\section*{Breathing-mode polaron: how the mass responds}

\subsection*{Model and conventions}

Model system for the octahedral breathing mode of NdNiO$_3$: one electron on a cubic lattice of corner-sharing octahedra, lattice constant $\ell$, temperature zero. All energies below are assumed, so the numbers belong to the model, not to the material.

\begin{itemize}
\item One orbital per octahedron centre $i$; nearest-neighbour hopping $-t$ with $t>0$, equal along all axes.
\item One oxygen on each bond, moving along the bond as an independent oscillator of mass $M$, stiffness $K$ and quantum $\Omega=\hbar\omega$, $\omega=\sqrt{K/M}$. Zero-point energy is omitted.
\item An electron on site $i$ couples to oscillator $m$ with strength $f_m(i)$:
\end{itemize}
\begin{equation}
H=-t\sum_{\langle ij\rangle}(c_i^\dagger c_j+\mathrm{h.c.})+\Omega\sum_m b_m^\dagger b_m+\sum_{i,m}f_m(i)\,n_i\,(b_m+b_m^\dagger).
\end{equation}
Breathing coupling: $f_m(i)=+g$ for the oxygen on the positive side of $i$ along each axis, $-g$ for the one on the negative side, zero otherwise.

Limit used: $t/\Omega\to0$ at fixed $g/\Omega$, first order in $t$.

\subsection*{Mass exponent}

With the electron fixed on $i$, complete the square:
\begin{equation}
\Omega b_m^\dagger b_m+f_m(b_m+b_m^\dagger)=\Omega\Big(b_m^\dagger+\frac{f_m}{\Omega}\Big)\Big(b_m+\frac{f_m}{\Omega}\Big)-\frac{f_m^2}{\Omega}.
\end{equation}
The ground state is a coherent state of amplitude $-f_m(i)/\Omega$ in each oscillator, with energy $-E_p$, where $E_p=\sum_m f_m(0)^2/\Omega$. Two coherent states with real amplitudes $\beta,\beta'$ overlap by $e^{-(\beta-\beta')^2/2}$. First-order degenerate perturbation theory multiplies $t$ by the product of these overlaps for neighbouring sites 0 and 1:
\begin{equation}
t^*=t\,e^{-S},\qquad S=\frac{1}{2\Omega^2}\sum_m\big[f_m(0)-f_m(1)\big]^2 .
\end{equation}
By translation symmetry $\sum_m f_m(1)^2=\sum_m f_m(0)^2$, hence
\begin{equation}
S=\gamma\,\frac{E_p}{\Omega},\qquad \gamma=1-\frac{\sum_m f_m(0)f_m(1)}{\sum_m f_m(0)^2}.
\end{equation}
In $d$ dimensions a site has $2d$ oxygens, and neighbours share one, with opposite signs of coupling:
\begin{equation}
E_p=\frac{2d\,g^2}{\Omega},\qquad \gamma=1+\frac{1}{2d},\qquad S=(2d+1)\frac{g^2}{\Omega^2}.
\end{equation}
So $\gamma=3/2,\ 5/4,\ 7/6$ for $d=1,2,3$. Independent oscillators on each site (Holstein coupling) have no shared term, so $\gamma=1$.

In momentum space the coupling along each axis has magnitude $2g|\sin(q/2)|$, with $q$ in units of $1/\ell$. The overlap sum is the zone average of its square times $\cos q$ along the hop, which gives $-g^2$ again.

The band is $-E_p-2t^*\sum_a\cos k_a\ell$. Its curvature at $k=0$ gives $m^*=\hbar^2/(2t^*\ell^2)$. With $m_0=\hbar^2/(2t\ell^2)$,
\begin{equation}
\frac{m^*}{m_0}=e^{S}.
\end{equation}

\subsection*{Question}

Take $d=3$ with assumed $\Omega=60$ meV and $g=40$ meV. Then $E_p=160$ meV, $S=3.11$ and $m^*/m_0=22.4$. Each change below starts from this state and leaves $t$ and $\ell$ fixed. Does $m^*$ rise or fall, and by what factor?

\begin{enumerate}
\item[A.] Every oxygen of mass 16 amu is replaced by one of 18 amu; $K$ and the electronic force on the oxygen are fixed.
\item[B.] $K$ is multiplied by 1.1; $M$ and the electronic force are fixed.
\item[C.] The oxygens on the $z$ bonds are clamped at their undisplaced positions; $g$ and $\Omega$ of the others are fixed.
\item[D.] Each shared oxygen is replaced by two independent oscillators, one for each adjoining octahedron; $g$ and $\Omega$ are fixed.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{Counting rule.} If a hop changes an oscillator's amplitude by $n$ units of $g/\Omega$, that oscillator adds $n^2g^2/(2\Omega^2)$ to $S$. At the start, ten unshared oxygens have $|n|=1$. The shared one must move from one side to the other, so $|n|=2$. The sum of $n^2$ is 14, and $S=7g^2/\Omega^2$.

\textbf{A: heavier.} Let $\alpha$ be the electronic force. The static shift $\alpha/K$ does not depend on $M$, but the zero-point width scales as $(MK)^{-1/4}$. A heavier oxygen has a narrower wave function, so the shifted states overlap less. $S$ scales as (shift/width)$^2$:
\begin{equation}
S\propto \alpha^2M^{1/2}K^{-3/2}.
\end{equation}
To first order, $\delta\ln m^*=\tfrac12S\,\delta M/M$, a rise of 0.194.

\textbf{B: lighter.} A stiffer bond reduces the shift as $1/K$ and the width as $K^{-1/4}$. The shift shrinks faster, so the overlap grows. To first order, $\delta\ln m^*=-\tfrac32S\,\delta K/K$, a fall of 0.467.

\textbf{C: lighter, and anisotropic.} For a hop in the plane, four unshared $z$ oxygens drop out: the sum of $n^2$ goes from 14 to 10. For a hop along $z$, the shared oxygen is clamped too. Four free oxygens remain at each end, so the sum is 8. The mass falls more along $z$ than in the plane.

\textbf{D: lighter.} One oscillator with $n^2=4$ becomes two with $n^2=1$. The sum falls from 14 to 12, while $E_p$ stays fixed.

\subsection*{Calculation}

Primes denote values after the change. For A and B the scaling law gives
\begin{equation}
S'_A=S\sqrt{M'/M},\qquad S'_B=S\,(K'/K)^{-3/2}.
\end{equation}
For C and D the counts give
\begin{equation}
S'_{C,xy}=\frac{5g^2}{\Omega^2},\qquad S'_{C,z}=\frac{4g^2}{\Omega^2},\qquad S'_D=\frac{6g^2}{\Omega^2}.
\end{equation}
In every case the mass changes by the factor $e^{S'-S}$.

\begin{center}
\begin{tabular}{lcc}
Change & $S'$ & $m^{*\prime}/m^*$\\
\hline
A, heavier oxygen & 3.30 & 1.21\\
B, stiffer bonds & 2.70 & 0.661\\
C, $z$ oxygens clamped, in-plane mass & 2.22 & 0.411\\
C, $z$ oxygens clamped, mass along $z$ & 1.78 & 0.264\\
D, no shared oxygen & 2.67 & 0.641\\
\end{tabular}
\end{center}

All signs agree with the predictions. The full changes of $\ln m^*$ are a rise of 0.189 in A and a fall of 0.414 in B. Both are smaller in magnitude than the first-order estimates, because $M^{1/2}$ is concave and $K^{-3/2}$ is convex.

The logarithmic mass change $\ln(m^{*\prime}/m^*)$ is plotted against $M'/M$ at fixed $K$ and against $K'/K$ at fixed $M$, with the electronic force fixed and the initial $S=3.11$ in both cases. The full curves leave their first-order lines as the ratio grows, and the gap opens much faster for the stiffness than for the mass.

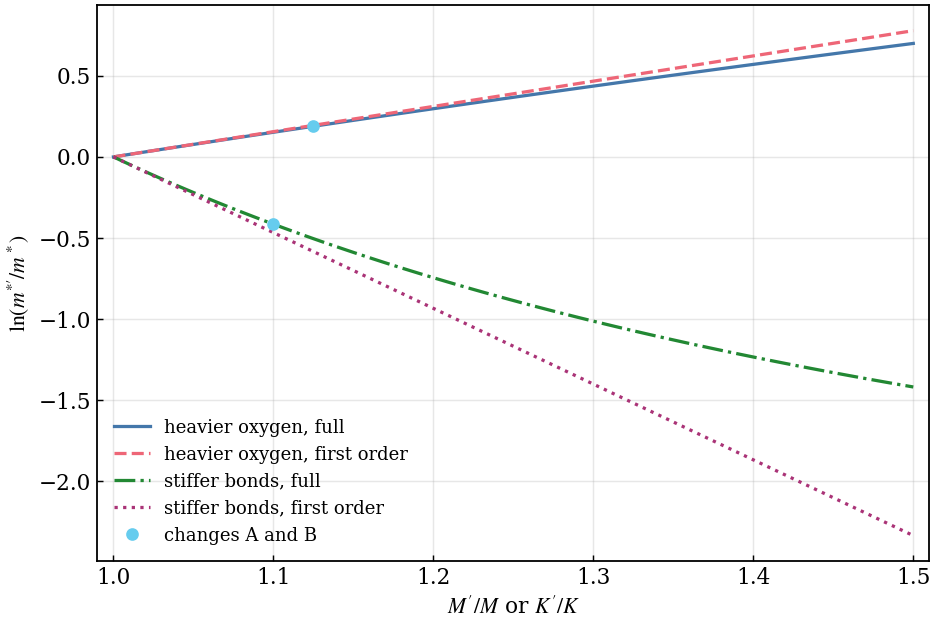

Change C shows that $\gamma$ alone does not fix the sign. In the plane $\gamma$ rises from $7/6$ to $5/4$, yet $E_p$ falls by one third, and the product $\gamma E_p$ falls to $5/7$ of its initial value. In change D, $E_p$ is fixed, so the drop of $\gamma$ from $7/6$ to 1 gives the whole effect:
\begin{equation}
\frac{m^{*\prime}}{m^*}=e^{-E_p/(6\Omega)}=e^{-g^2/\Omega^2}.
\end{equation}